Generation current of a depleted pixel with one trap level

PROBLEM

A boron-doped, p-type epitaxial pixel contains iron–boron pairs. One pair level is modelled as a trap that exchanges electrons with the conduction band and holes with the valence band. The pairs stay intact, and their density is uniform.

Conditions:
- temperature T = 330 K
- depleted thickness W = 2 µm
- square pixel of side a = 2 µm, depleted over its whole area

Assumed model parameters at this temperature:
- intrinsic density nᵢ = 8 × 10¹⁰ cm⁻³
- pair density Nₜ = 10¹² cm⁻³
- level position Eₜ − Eᵢ = 0.3 eV
- electron capture coefficient cₙ = 3 × 10⁻⁸ cm³/s
- hole capture coefficient cₚ = 3 × 10⁻⁷ cm³/s

Find:
(a) the generation rate per volume, G, with free carriers swept out
(b) the dark current density J and the mean number of electrons per pixel and second
(c) the level position that would give the largest J at the same nᵢ, Nₜ, cₙ, cₚ and W
(d) the fractional change of G if an assumed residual density m = 10⁹ cm⁻³ of each carrier remains

The numerical results belong to this model.

CONVENTIONS

- q > 0 is the elementary charge; k is Boltzmann's constant.
- Eᵢ is the Fermi level at which the equilibrium densities n₀ and p₀ both equal nᵢ.
- f is the probability that the trap holds its electron.
- Eₜ is the effective level: the degeneracy ratio of the two trap states is absorbed in it.
- J is a magnitude. It counts pairs generated in the depleted region through this level.

SOLUTION

(a) Generation rate

Step 1: emission rates from detailed balance.

In non-degenerate equilibrium with Fermi level E_F:

n₀ = nᵢ exp[(E_F − Eᵢ)/kT]
p₀ = nᵢ exp[−(E_F − Eᵢ)/kT]
f₀ = 1/{1 + exp[(Eₜ − E_F)/kT]}

Electron capture balances electron emission: cₙ n₀ (1 − f₀) = eₙ f₀.
Hole capture balances hole emission: cₚ p₀ f₀ = eₚ (1 − f₀).

Insert f₀; E_F cancels:

eₙ = cₙ n₁, n₁ = nᵢ exp[(Eₜ − Eᵢ)/kT]
eₚ = cₚ p₁, p₁ = nᵢ exp[−(Eₜ − Eᵢ)/kT]

Hence n₁ p₁ = nᵢ². The model keeps these coefficients unchanged in the field of the depleted region.

Step 2: steady occupation for any n and p.

The trap gains its electron by electron capture or hole emission. It loses it by electron emission or hole capture:

(cₙ n + eₚ)(1 − f) = (eₙ + cₚ p) f

f = (cₙ n + cₚ p₁)/[cₙ(n + n₁) + cₚ(p + p₁)]

Step 3: net generation.

G = Nₜ [eₙ f − cₙ n (1 − f)]
  = Nₜ cₙ cₚ (nᵢ² − np)/[cₙ(n + n₁) + cₚ(p + p₁)]

Step 4: sweep the carriers out, n = p = 0.

G = Nₜ eₙ eₚ/(eₙ + eₚ)

Define τₙ = 1/(cₙ Nₜ) and τₚ = 1/(cₚ Nₜ). Then

G = nᵢ/τ_g
τ_g = τₚ exp[(Eₜ − Eᵢ)/kT] + τₙ exp[−(Eₜ − Eᵢ)/kT]

The hole lifetime multiplies the factor that grows as the level rises.

Numbers:

kT = 0.02844 eV
(Eₜ − Eᵢ)/kT = 10.55
τₙ = 1/[(3 × 10⁻⁸ cm³/s)(10¹² cm⁻³)] = 3.33 × 10⁻⁵ s
τₚ = 1/[(3 × 10⁻⁷ cm³/s)(10¹² cm⁻³)] = 3.33 × 10⁻⁶ s
τ_g = (3.33 × 10⁻⁶ s) exp(10.55) + (3.33 × 10⁻⁵ s) exp(−10.55) = 0.127 s
G = (8 × 10¹⁰ cm⁻³)/(0.127 s) = 6.29 × 10¹¹ cm⁻³ s⁻¹

Which emission sets the pace?

eₙ = 9.16 × 10⁷ s⁻¹
eₚ = 0.629 s⁻¹

One trap yields one pair per mean time Nₜ/G = 1/eₙ + 1/eₚ = 1.59 s. Since eₚ < eₙ, hole emission takes the larger part of this time.

(b) Dark current

Let the depleted region run from x = 0 to x = W. The field drives electrons towards W and holes towards 0. No electrons enter at 0 and no holes enter at W.

In steady state, continuity with uniform G gives:
- electron flux at x, towards W: G x
- hole flux at x, towards 0: G (W − x)

Opposite charges moving in opposite directions carry current in the same direction. The magnitudes add:

J = q[G x + G(W − x)] = qGW = q nᵢ W/τ_g

The sum is the same at every x. Each generated pair contributes one q to the external charge.

J = (1.602 × 10⁻¹⁹ C)(8 × 10¹⁰ cm⁻³)(2.00 × 10⁻⁴ cm)/(0.127 s)
  = 2.02 × 10⁻¹¹ A/cm²

Pixel area: a² = 4.00 × 10⁻⁸ cm².
Mean electron rate: J a²/q = 5.03 s⁻¹ per pixel.

Check by counting traps: the depleted pixel volume holds on average Nₜ W a² = 8 pairs. Division by the mean time per generated pair gives

8/(1.59 s) = 5.03 s⁻¹.

(c) Level of largest current

Put u = (Eₜ − Eᵢ)/kT. At fixed nᵢ and W, the largest J requires the smallest τ_g:

dτ_g/du = τₚ exp(u) − τₙ exp(−u) = 0
u* = ½ ln(τₙ/τₚ)

The second derivative, τₚ exp(u) + τₙ exp(−u), is positive for every u. The stationary point is therefore the minimum:

τ_g,min = 2 √(τₙ τₚ) = 2.11 × 10⁻⁵ s
Eₜ − Eᵢ = (kT/2) ln(τₙ/τₚ) = 0.0327 eV
J_max = q nᵢ W/τ_g,min = 1.22 × 10⁻⁷ A/cm²
J_max/J = τ_g/τ_g,min = 6030

The optimum lies above Eᵢ because τₙ > τₚ here. With τₙ = τₚ it would lie at Eᵢ.

The plot below shows the mean electron rate per pixel, J a²/q, against u on a logarithmic scale, with T = 330 K, W = 2 µm, a = 2 µm and the assumed nᵢ, Nₜ, cₙ and cₚ held fixed. The rate peaks at u* = 1.15 and falls off exponentially on both sides. The level of this problem, at u = 10.5, lies far down the right-hand slope, where hole emission sets the pace.

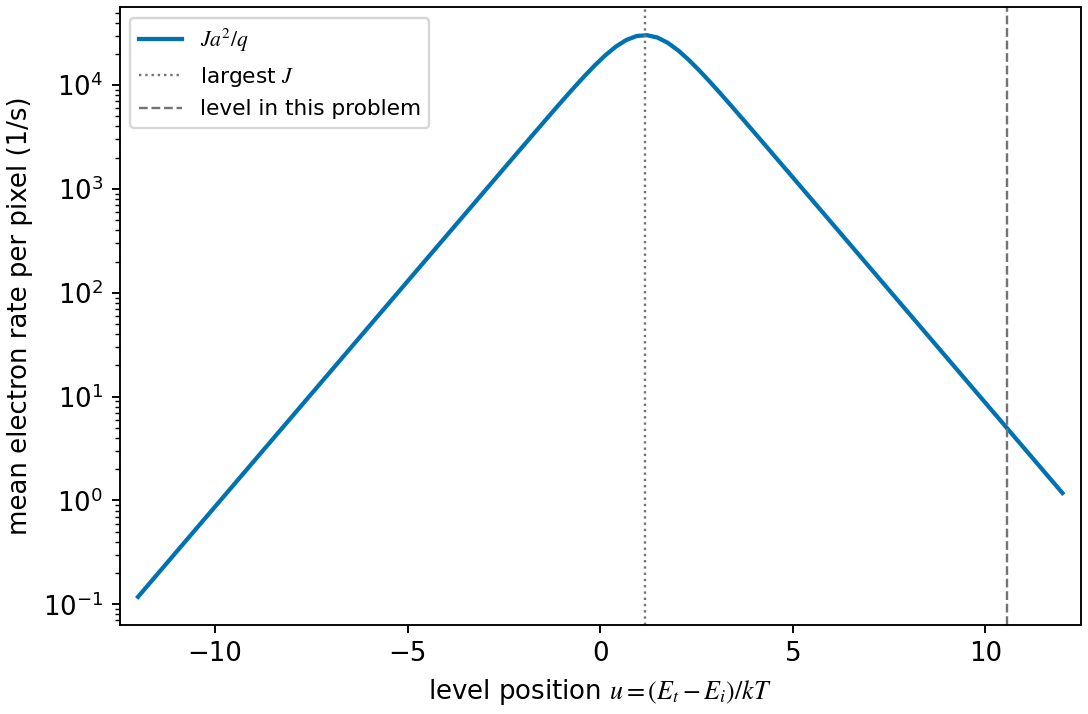

(d) Residual carriers

Set n = p = m in the rate of step 3 and divide by its value at m = 0:

G(m)/G(0) = (1 − m²/nᵢ²)/[1 + (cₙ + cₚ)m/(eₙ + eₚ)]

The numerator contains recombination against generation. The denominator contains the extra captures that alter the trap occupation.

m²/nᵢ² = 1.56 × 10⁻⁴
(cₙ + cₚ)m/(eₙ + eₚ) = 3.60 × 10⁻⁶
1 − G(m)/G(0) = 1.60 × 10⁻⁴

The residual carriers lower G, and hence J if m is uniform through W, by this fraction.

RESULT

J = q nᵢ W/τ_g = 2.02 × 10⁻¹¹ A/cm², or 5.03 electrons per pixel and second on average.

Premises: steady state, one uniform trap level, non-degenerate detailed balance, field-independent coefficients, and n = p = 0 throughout W.